The authors propose three short formulas for the coverage jump $m$ of an adlayer, that is, the difference in coverage between the dense and dilute phases that coexist on a surface below the critical temperature $T_c$. They conclude that, with the right formula in each temperature range, the jump of such a layer is known to within about 6%. The figure supports a narrower statement, and the difference matters to anyone who wants to use these formulas.

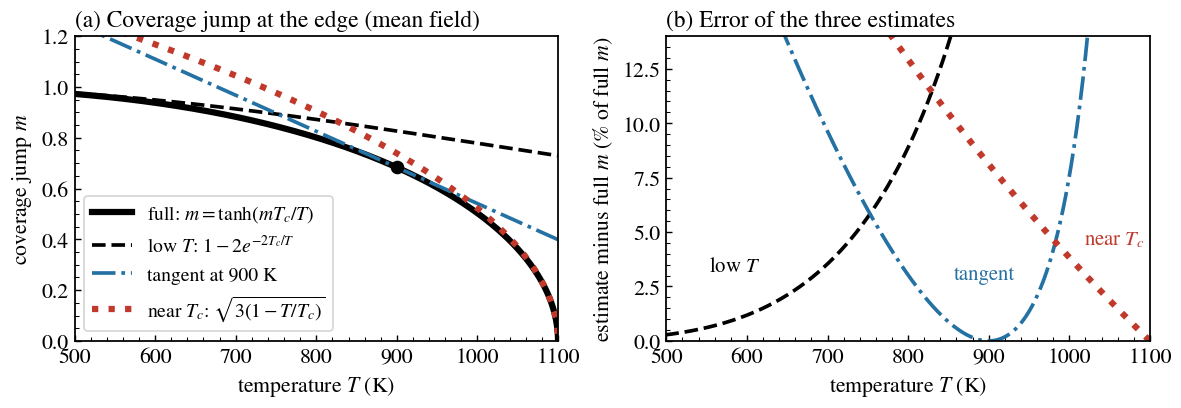

What the figure does establish is useful. In panel (a) all three estimates lie on or above the thick curve, so the best one at any temperature is simply the smallest, and a user can choose without solving the full equation across the range. In panel (b) this means following the lowest curve from left to right.

- **Low $T$ (dashed)** is best on the cold side, up to about 750 K. It counts rare defects: a few vacancies in the dense phase and equally many stray atoms in the dilute one.
- **The tangent (blue)** is best in the middle, but it needs the full equation solved once, at 900 K. Its reach is lopsided: the error stays below 5% for about 130 K on the cold side but for less than 90 K on the hot side, where the thick curve bends down more and more steeply.
- **Near $T_c$ (red dotted)** takes over where it crosses the blue curve in panel (b), and its error then shrinks to nothing at $T_c$.

The largest error of this combined rule is at the first handover, just under 6%. That is the authors' number, and I do not dispute it.

My objection concerns the reference. The vertical axis of panel (b) measures the distance from "full $m$", which is itself a mean-field result: each atom feels the average coverage around it, and correlations between neighbours are ignored. The panel therefore tests how well three formulas imitate a model. It does not test the model.

For one case the missing test can be made at once. On a square lattice with nearest-neighbour attraction, the jump is known exactly:

$$m=\left[1-\sinh^{-4}(2K)\right]^{1/8},\qquad 2K=\ln(1+\sqrt2)\,\frac{T_c}{T}.$$

With $T_c$ kept at the illustrative 1100 K, this gives $m=0.95$ at 900 K. Now go up the vertical line at 900 K in panel (a). The black dot, where the tangent touches, is at 0.68, the red curve at about 0.74 and the dashed curve at about 0.83. They fall short of the exact value by 0.27, 0.21 and 0.12. The ranking of panel (b) is reversed: the formula with zero error there is now the worst of the three, and "take the smallest" picks it.

Close to $T_c$ the conflict is sharper still. The red formula vanishes as the square root of $1-T/T_c$, the exact jump only as its eighth root. The ratio of the two goes to zero, so the relative error tends to −100% at the very point where panel (b) shows the red curve reaching zero.

I therefore ask for one of two changes.

1. **Restrict the claim.** The formulas replace the numerical solution of the mean-field equation to within 6% between 500 and 1100 K. The figure is sufficient for that.
2. **Keep the claim about adlayers and change the reference.** For the square lattice, panel (b) should be redrawn against the exact expression. For a particular surface, the authors would need the coverages of both coexisting phases at several temperatures, including some close to $T_c$, either measured or simulated with that surface's own lattice and interactions. $T_c$ should be determined for the same system, since every formula here depends on it.